Band edges from the bond model are plotted. It's a diamond network with one s and three p orbitals per atom and eight electrons per cell. The s level lies $D$ below the p level, and the two hybrids facing each other along a bond couple with strength $b$. Nothing else connects the atoms.

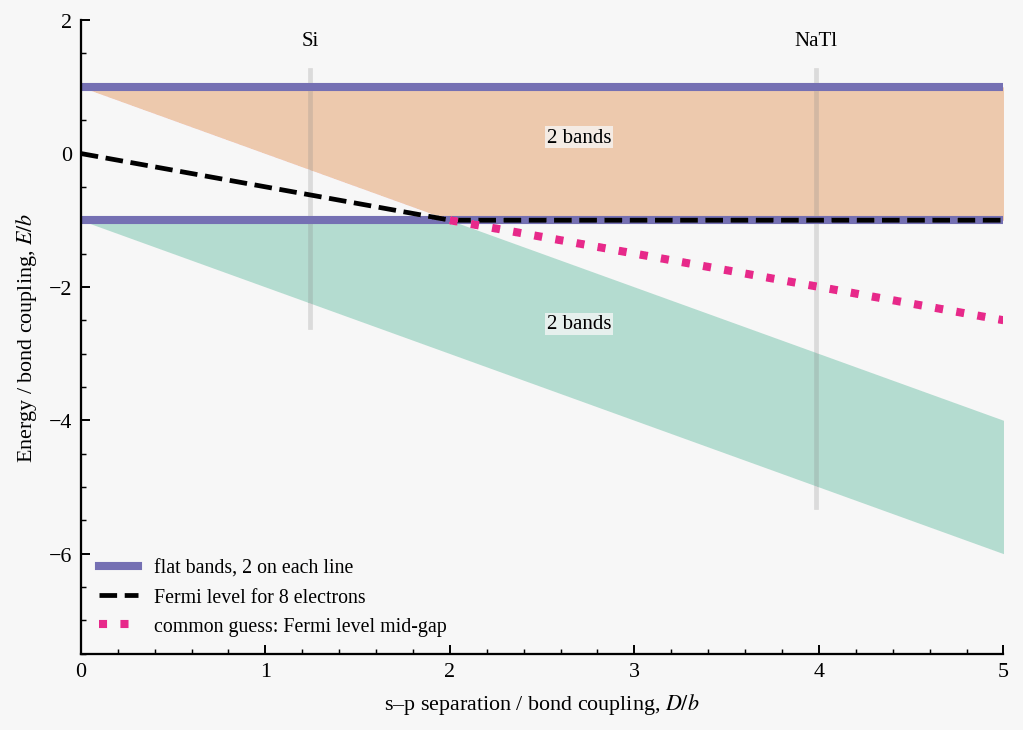

The black dashed line starts in a white wedge, the gap, which pinches shut. To the right of the pinch a second white wedge opens, lower down, and grows without limit. The black line doesn't enter it. Why does the gap vanish for these electrons and never come back?

I laid a ruler along the sloping lower edge of the orange region. Past the pinch, the ruler runs on along the upper edge of the green one. So the two bent edges are really two straight lines crossing, one sloping and one flat.

The slopes say what the states are. At fixed $b$, $\mathrm dE/\mathrm dD$ is minus the s weight of a state, because only the s orbitals feel $D$. The ruler line falls by one unit per unit: pure s. The flat line has no s in it at all: pure p. At the zone centre these are the s-antibonding level and the p-bonding level. They have opposite parity about the bond centre, so they can't repel each other, and the corner stays sharp.

Now count at the zone centre, two electrons per level, from the bottom up:

- left of the pinch: s-bonding (1) + p-bonding (3) = 4 levels, room for exactly 8 electrons;
- right of it: s-bonding (1) + s-antibonding (1) = 2 levels, room for 4. The next four electrons meet a p-bonding triplet with room for 6.

That's the whole loss. Bands 3, 4 and 5 are now one triplet, held together by cubic symmetry, and eight electrons would need a gap between 4 and 5. Lowering the s level further can't help, since it pulls the s states away from the triplet without splitting it. The lower white wedge is a real gap of the model, but it belongs to a crystal with four electrons per cell. To put the Fermi level on the magenta dots, I'd have to take out half the valence electrons.

Next, the two grey marks. Si and NaTl have the same count: each Tl, with an electron from Na, has four valence electrons and sits on a diamond network. The marks come from zone-centre levels of density-functional (LDA) calculations, with $b$ taken as the mean of the s and p values:

| | $D$ (eV) | $b$ (eV) |
|---|---:|---:|
| Si | 5.61 | 4.51 |
| NaTl | 6.97 | 1.75 |

They land on opposite sides of the pinch. My first suspect is the deep s level of a heavy atom, the usual inert-pair story. The other suspect is weak bonding. Both push to the right, so swap one at a time:

$$\frac{D_{\text{NaTl}}}{b_{\text{Si}}}=\frac{6.97}{4.51}=1.55,\qquad
\frac{D_{\text{Si}}}{b_{\text{NaTl}}}=\frac{5.61}{1.75}=3.21 .$$

Find both on the horizontal axis and see what the black line is doing there. At the first it still runs through white; at the second it is already stuck to the flat bands. So NaTl's deeper s level, given to silicon, would not have closed the model's gap. NaTl's weak coupling would have closed it even with silicon's s–p separation. The inert pair helps, but the bonds decide.

Why the coupling is so small, this sum doesn't say. The Tl–Tl distance is 0.325 nm against about 0.234 nm for Si–Si, which goes the right way, but the orbitals change too. And these are crystal levels with other orbitals mixed in, so $D$ and $b$ aren't atomic constants.

How far do I trust the picture? Check the height of the white wedge at the Si mark: read it off, multiply by 4.51 eV, and it comes out at about 3.4 eV, seven times the 0.48 eV gap that the LDA gives for silicon. Yet 3.4 eV is just the LDA distance from p-bonding up to s-antibonding at the zone centre. The wedge gets that right; it's just not where silicon's gap ends. At the centre the p-antibonding level is lower, at 2.5 eV, and away from the centre band 5 drops by another 2 eV. In the model its lowest point stays at the centre. So I trust the wedge for the order of the s-antibonding and p-bonding levels, not for gap sizes. The LDA levels themselves have that order one way in Si and the other way in NaTl.

One more thing the model can't do is go below zero. Right of the pinch, bands 4 and 5 only touch. In the LDA calculation for NaTl they overlap by about 1.1 eV without spin–orbit coupling, because there too band 5 dips away from the zone centre. So there are two steps to the metal: the level crossing removes the gap, and the couplings left out here turn contact into overlap. Next I'll add a p–p coupling between neighbours that lets the flat bands bend, and see whether that alone takes band 5 below the top of band 4.